\section*{Response of the discrete Berry phase in a model of BaTiO$_3$}

\subsection*{The question}

The electronic polarisation along a crystal axis follows from the phase of a product of overlaps between Bloch states on a $k$ mesh. For the two-band model of tetragonal BaTiO$_3$ defined below, what are the sign and size of the change in the polarisation $P$ if we make one of the following changes at a time?
\begin{enumerate}
\item Give every eigenvector a new phase.
\item Reverse the Ti displacement.
\item Double the Ti displacement.
\item Raise the energy difference between the Ti and O orbitals.
\item Remove that energy difference.
\item Double the number of mesh points.
\end{enumerate}
We predict each answer from triangles on the Bloch sphere and then calculate it. Phases are in radians and solid angles in steradians.

\subsection*{Pancharatnam's rule and the Bargmann invariant}

Two normalised, non-orthogonal states are \emph{in phase} when $\langle A|B\rangle$ is real and positive. This relative phase maximises the squared norm of $|A\rangle+|B\rangle$, which is $2+2\,\mathrm{Re}\langle A|B\rangle$. For three pairwise non-orthogonal states the Bargmann invariant is
\begin{equation}
B_{123}=\langle 1|2\rangle\langle 2|3\rangle\langle 3|1\rangle .
\end{equation}
Each state enters once as a ket and once as a bra, so $B_{123}$ is independent of their phases. If we put $|2\rangle$ in phase with $|1\rangle$ and $|3\rangle$ in phase with $|2\rangle$, the remaining overlap $\langle 3|1\rangle$ has the phase $\arg B_{123}$. The rule is therefore not transitive whenever $\arg B_{123}\neq0$.

A two-level state $(\cos\frac{\theta}{2},\,e^{i\phi}\sin\frac{\theta}{2})^T$ has the projector $\rho=(1+\mathbf n\cdot\boldsymbol\sigma)/2$, where $\boldsymbol\sigma$ holds the Pauli matrices and $\mathbf n$ is the unit vector with polar angle $\theta$ and azimuth $\phi$. Using $\mathrm{Tr}\,\sigma_a\sigma_b=2\delta_{ab}$ and $\mathrm{Tr}\,\sigma_a\sigma_b\sigma_c=2i\epsilon_{abc}$ in $B_{123}=\mathrm{Tr}\,\rho_1\rho_2\rho_3$ gives
\begin{equation}
4B_{123}=1+\mathbf n_1\cdot\mathbf n_2+\mathbf n_2\cdot\mathbf n_3+\mathbf n_3\cdot\mathbf n_1+i\,\mathbf n_1\cdot(\mathbf n_2\times\mathbf n_3).
\label{eq:trace}
\end{equation}
By the Van Oosterom--Strackee formula of spherical geometry, the argument of the right side is half the solid angle $\Omega_{123}$ of the triangle whose sides are the shorter great-circle arcs between the three points. Hence
\begin{equation}
\arg B_{123}=\tfrac12\,\Omega_{123},
\label{eq:half}
\end{equation}
with $\Omega_{123}$ positive when $1\to2\to3$ runs anticlockwise as seen from outside the sphere. The octant $\hat z\to\hat x\to\hat y$, for example, has $B_{123}=(1+i)/4$ and $\Omega_{123}=\pi/2$. Projecting $|1\rangle$ onto $|2\rangle$, then onto $|3\rangle$ and back onto $|1\rangle$ multiplies it by $\langle1|3\rangle\langle3|2\rangle\langle2|1\rangle=B_{123}^*$. A projection cycle thus gives the phase $-\Omega_{123}/2$.

\subsection*{The model and its polarisation}

The cell measures $a\times a\times c$, with the compiled values $a=3.994$~\AA{} and $c=4.034$~\AA{} at 300~K (listed by Wikipedia). We place one chain along $c$ in each cell, with an O orbital of energy $-\Delta$ at the origin and a Ti orbital of energy $+\Delta$ at $\tau=c/2+u$. The orbitals are orthonormal and the position operator is diagonal in them. The hopping element is $-(t-\delta)$ between Ti and the O of its own cell, and $-(t+\delta)$ between Ti and the next O, with $\delta=tu/\ell$.

Two independent electrons of opposite spin per cell fill the lower band, at zero macroscopic field. The chains are uncoupled, so all strings of $k$ points along $c$ give the same phase. A core charge $Ze$, with $e>0$, moves with the Ti orbital, and the other charges that make the cell neutral stay fixed.

The assumed parameters are $t=2$~eV, $\Delta=1.5$~eV, $\ell=0.5$~\AA, $u=0.05$~\AA{} and $Z=4$. All results below belong to this model. The arguments use $\Delta\geq0$, $|\delta|<t$ and $c>4\ell$, which hold in all six changes.

Let $q=kc$ and $\eta=u/c$. With the orbital positions included in the Bloch phases, the Hamiltonian in the basis (O, Ti) is
\begin{equation}
H(q)=-\begin{pmatrix}\Delta&f^*\\ f&-\Delta\end{pmatrix},\qquad
f=2e^{-i\eta q}\left(t\cos\frac q2+i\delta\sin\frac q2\right).
\end{equation}
The lower band has the energy $-E$, with $E=\sqrt{\Delta^2+|f|^2}$. Its eigenvector and Bloch vector are
\begin{equation}
|v\rangle=\frac{1}{\sqrt{2E(E+\Delta)}}\begin{pmatrix}E+\Delta\\ f\end{pmatrix},\qquad
\mathbf n=\frac{(\mathrm{Re}f,\ \mathrm{Im}f,\ \Delta)}{E}.
\label{eq:state}
\end{equation}
The north pole is the pure oxygen state $|\mathrm O\rangle$. The modulus $|f|$ falls from $2t$ at the zone centre to $2|\delta|$ at the zone edge.

Take the mesh $q_j=-\pi+jh$ with $h=2\pi/N$ and $N\geq2$. Because $f(q+2\pi)=e^{-2\pi i\tau/c}f(q)$, the string is closed by $|v_N\rangle=V|v_0\rangle$ with $V=\mathrm{diag}(1,e^{-2\pi i\tau/c})$. The discrete Berry phase is
\begin{equation}
\gamma_N=-\arg\prod_{j=0}^{N-1}\langle v_j|v_{j+1}\rangle .
\label{eq:berry}
\end{equation}
Multiply each overlap by $\langle\mathrm O|v_j\rangle\langle v_{j+1}|\mathrm O\rangle$, which turns it into a Bargmann invariant. Since $V$ leaves the oxygen component unchanged, the inserted factors pair into positive numbers and do not alter the phase. Equation~\eqref{eq:half} then gives, modulo $2\pi$,
\begin{equation}
\gamma_N=-\tfrac12\,\Omega_N,\qquad
\Omega_N=\sum_{j=0}^{N-1}\Omega(\hat z,\mathbf n_j,\mathbf n_{j+1}).
\label{eq:fan}
\end{equation}
So $\Omega_N$ is the signed area of a fan of geodesic triangles with a common apex at the north pole. We evaluate each triangle from Eq.~\eqref{eq:trace}.

By the King-Smith--Vanderbilt formula for an insulator, the Wannier centre lies at $\bar X=c\gamma/2\pi$, where $\gamma$ is the dense-mesh limit of $\gamma_N$, and the two electrons contribute $-2e\bar X/(a^2c)$ to the polarisation. Adding the core, we have on a mesh of $N$ points
\begin{equation}
P=\frac{e}{a^2}\left(\frac{\Omega_N}{2\pi}+Z\eta\right).
\label{eq:pol}
\end{equation}
For $u=0$ and $\Delta>0$ all points lie on one meridian and $\Omega_N=0$. We measure $P$ from that structure and follow its branch continuously while the gap stays open.

A thin triangle of the fan has the area $(1-\cos\theta)\,d\phi$. Here $1-\cos\theta=|f|^2/[E(E+\Delta)]$ and $d\phi/dq=2t\delta/|f|^2-\eta$, so the dense-mesh limit is
\begin{equation}
\Omega_\infty=\int_{-\pi}^{\pi}w(q)\,dq,\qquad
w=u\,\frac{2t^2/\ell-|f|^2/c}{E(E+\Delta)} .
\label{eq:dense}
\end{equation}
Since $|f|\leq2t$ and $c>2\ell$, the integrand has the sign of $u$. For $u>0$ the Wannier centre therefore moves against the Ti displacement, and the electrons add to the polarisation of the core.

Our reference case is $N=16$. It gives $\Omega_{16}=0.4184$, against $\Omega_\infty=0.4193$, and $P=0.1167$~C/m$^2$. The electrons supply $0.0669$~C/m$^2$ of this and the core $0.0498$~C/m$^2$.

\subsection*{Change 1: new phases for the eigenvectors}

\paragraph{Reasoning.} Replacing $|v_j\rangle$ by $e^{i\alpha_j}|v_j\rangle$ moves no point on the sphere, and $|v_N\rangle=V|v_0\rangle$ inherits the phase $\alpha_0$. Every triangle keeps its area, so $P$ does not change. We may even put each of $|v_1\rangle,\dots,|v_{N-1}\rangle$ in phase with its predecessor. The last overlap then carries the whole phase $\Omega_N/2$.

\paragraph{Calculation.} With $\alpha_j=j(16-j)$, the product of overlaps in Eq.~\eqref{eq:berry} gives $\gamma_{16}=-0.2092$. The fan of the reference case gives $-\Omega_{16}/2=-0.2092$.

\subsection*{Change 2: reversed displacement}

\paragraph{Reasoning.} The substitution $u\to-u$ reverses both $\delta$ and $\eta$, so $f\to f^*$. The fan is reflected in the plane $n_y=0$. This keeps the scalar products in Eq.~\eqref{eq:trace} and reverses the triple product, so each triangle changes sign on any mesh. The core term is also odd in $u$. We predict $P\to-P$, a change of $-0.2334$~C/m$^2$.

\paragraph{Calculation.} The sum over the reflected fan is $\Omega_{16}=-0.4184$, and $P=-0.1167$~C/m$^2$.

\subsection*{Change 3: doubled displacement}

\paragraph{Reasoning.} The prefactor $u$ in Eq.~\eqref{eq:dense} doubles, so $P$ rises. With $s=\sin^2(q/2)$, however,
\begin{equation}
|f|^2=4t^2-4(t^2-\delta^2)s
\end{equation}
also rises, by $12\delta^2s$, where $\delta$ is the reference value. This lowers the numerator of $w$ and raises $E$ and $E+\Delta$. All three relative changes vanish at the zone centre and grow with $s$. The factor by which $w$ grows thus lies between its zone-edge value, $1.73$, and its zone-centre value, 2. Since $w$ is positive, the same bounds hold for $\Omega_\infty$. The core term doubles, so we predict that $P$ grows by a factor between these bounds too.

\paragraph{Calculation.} The integral grows by the factor $1.86$. On the mesh, $\Omega_{16}=0.7772$ and $P=0.2238$~C/m$^2$, which is $1.92$ times the reference value.

\subsection*{Change 4: larger orbital energy difference}

\paragraph{Reasoning.} Raise $\Delta$ to $2$~eV. The azimuths $\phi=\arg f$ stay where they are, while every point moves towards the north pole. The fan shrinks and $P$ falls. For the size, note that $\Delta$ enters $w$ through its denominator, so that
\begin{equation}
\frac{\partial\ln w}{\partial\Delta}=-\frac1E-\frac{\Delta}{E^2}.
\end{equation}
The relative loss is greatest where $E$ is least, at the zone edge, and smallest at the zone centre. Evaluating $w$ at these two points, we predict that $\Omega_\infty$ is multiplied by a factor between $0.575$ and $0.852$. The core term is unchanged, so $P$ should fall by between $0.0099$ and $0.0285$~C/m$^2$.

\paragraph{Calculation.} The integral is multiplied by $0.697$. On the mesh, $\Omega_{16}=0.2917$, and $P$ falls by $0.0203$~C/m$^2$.

\subsection*{Change 5: no orbital energy difference}

\paragraph{Reasoning.} Lower $\Delta$ to zero at fixed $u>0$. The gap, $2\sqrt{\Delta^2+4\delta^2}$, stays open. Every point moves down its meridian to the equator, so the fan grows and $P$ rises. A triangle with its apex at the pole and its base on the equator has an area equal to its step in azimuth. Across the zone, the argument of $t\cos(q/2)+i\delta\sin(q/2)$ advances by $\pi$, and the factor $e^{-i\eta q}$ contributes $-2\pi\eta$. For every $N\geq2$ we therefore predict
\begin{equation}
\Omega_N=\pi(1-2\eta),\qquad \bar X=-\frac c4+\frac u2 ,
\end{equation}
that is, $\Omega_N=3.0637$, independent of $t$ and $\ell$. This Wannier centre is the midpoint of the short bond, between the O at the origin and the Ti at $-c/2+u$.

\paragraph{Calculation.} The sixteen triangles add up to $\Omega_{16}=3.0637$, and $P$ rises to $0.5395$~C/m$^2$.

The plot below joins changes 3 to 5 by showing $P$ against $\Delta$ for $u=0.05$~\AA{} and for twice that displacement, with $N=16$, $t=2$~eV, $\ell=0.5$~\AA{} and $Z=4$ held fixed. As $\Delta$ grows the fan shrinks, and each curve falls towards its core term. Doubling $u$ nearly doubles $P$ at the reference value of $\Delta$, but changes it little at $\Delta=0$, where the fan covers almost half of the northern hemisphere for either displacement.

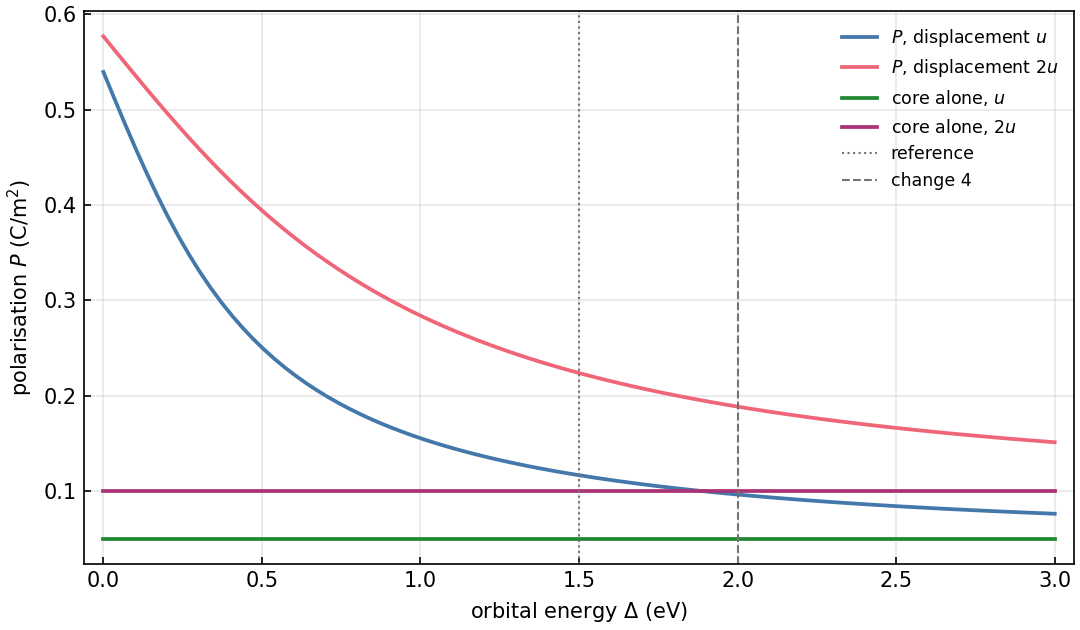

\subsection*{Change 6: doubled mesh}

\paragraph{Reasoning.} Inserting a midpoint $\mathbf m$ between $\mathbf n_j$ and $\mathbf n_{j+1}$ replaces one side of the fan by two. The area changes by that of the triangle $(\mathbf n_j,\mathbf m,\mathbf n_{j+1})$. Expand the outer points about the midpoint, with primes for derivatives with respect to $q$. To leading order in $h$, the real part of Eq.~\eqref{eq:trace} is 4 and the imaginary part is $(h/2)^3J$, where
\begin{equation}
J=\mathbf n\cdot(\mathbf n'\times\mathbf n'')=\frac{\Delta}{E^3}\,\mathrm{Im}\left(f'^*f''\right).
\end{equation}
By Eq.~\eqref{eq:half} the small triangle has the area $h^3J/16$. Summing over the $N$ intervals gives, to leading order,
\begin{equation}
\Omega_{2N}-\Omega_N=\frac{h^2}{16}\int_{-\pi}^{\pi}J\,dq .
\label{eq:mesh}
\end{equation}
The sign follows from
\begin{equation}
\mathrm{Im}\left(f'^*f''\right)=ut^2\left[\frac{1}{2\ell}-\frac{1+\sin^2(q/2)}{c}\right]+O(u^3),
\end{equation}
whose bracket is positive for $c>4\ell$. For small positive $u$ and $\Delta>0$, the geodesic sides thus cut area off the dense-mesh fan, and refining the mesh raises $P$. With the full $J$, Eq.~\eqref{eq:mesh} predicts $\Omega_{32}-\Omega_{16}=0.000695$.

Each further doubling adds a quarter of the previous gain at this order. The geometric series sums to
\begin{equation}
\Omega_\infty-\Omega_N=\frac{h^2}{12}\int_{-\pi}^{\pi}J\,dq ,
\end{equation}
so the combination $(4\Omega_{2N}-\Omega_N)/3$ is free of the $h^2$ error.

\paragraph{Calculation.} The two fans differ by $\Omega_{32}-\Omega_{16}=0.000696$, which raises $P$ by $0.095$ per cent. The combination $(4\Omega_{32}-\Omega_{16})/3$ is $0.41933$, and the integral in Eq.~\eqref{eq:dense} is $0.41933$.

\subsection*{The answers together}

The table lists the model's values from Eqs.~\eqref{eq:fan} and \eqref{eq:pol}, with $N=16$ except in the last row.

\begin{center}
\begin{tabular}{llrrr}
\hline
Change & Effect on the fan & $\Omega_N$ & $P$ (C/m$^2$) & Change in $P$ (C/m$^2$)\\
\hline
Reference & & $0.4184$ & $0.1167$ & \\
New phases & none & $0.4184$ & $0.1167$ & $0$\\
$u\to-u$ & reflected & $-0.4184$ & $-0.1167$ & $-0.2334$\\
$u\to2u$ & enlarged & $0.7772$ & $0.2238$ & $+0.1071$\\
$\Delta\to2$ eV & drawn to the pole & $0.2917$ & $0.0964$ & $-0.0203$\\
$\Delta\to0$ & spread to the equator & $3.0637$ & $0.5395$ & $+0.4229$\\
$N\to32$ & thin triangles added & $0.4191$ & $0.1168$ & $+0.00011$\\
\hline
\end{tabular}
\end{center}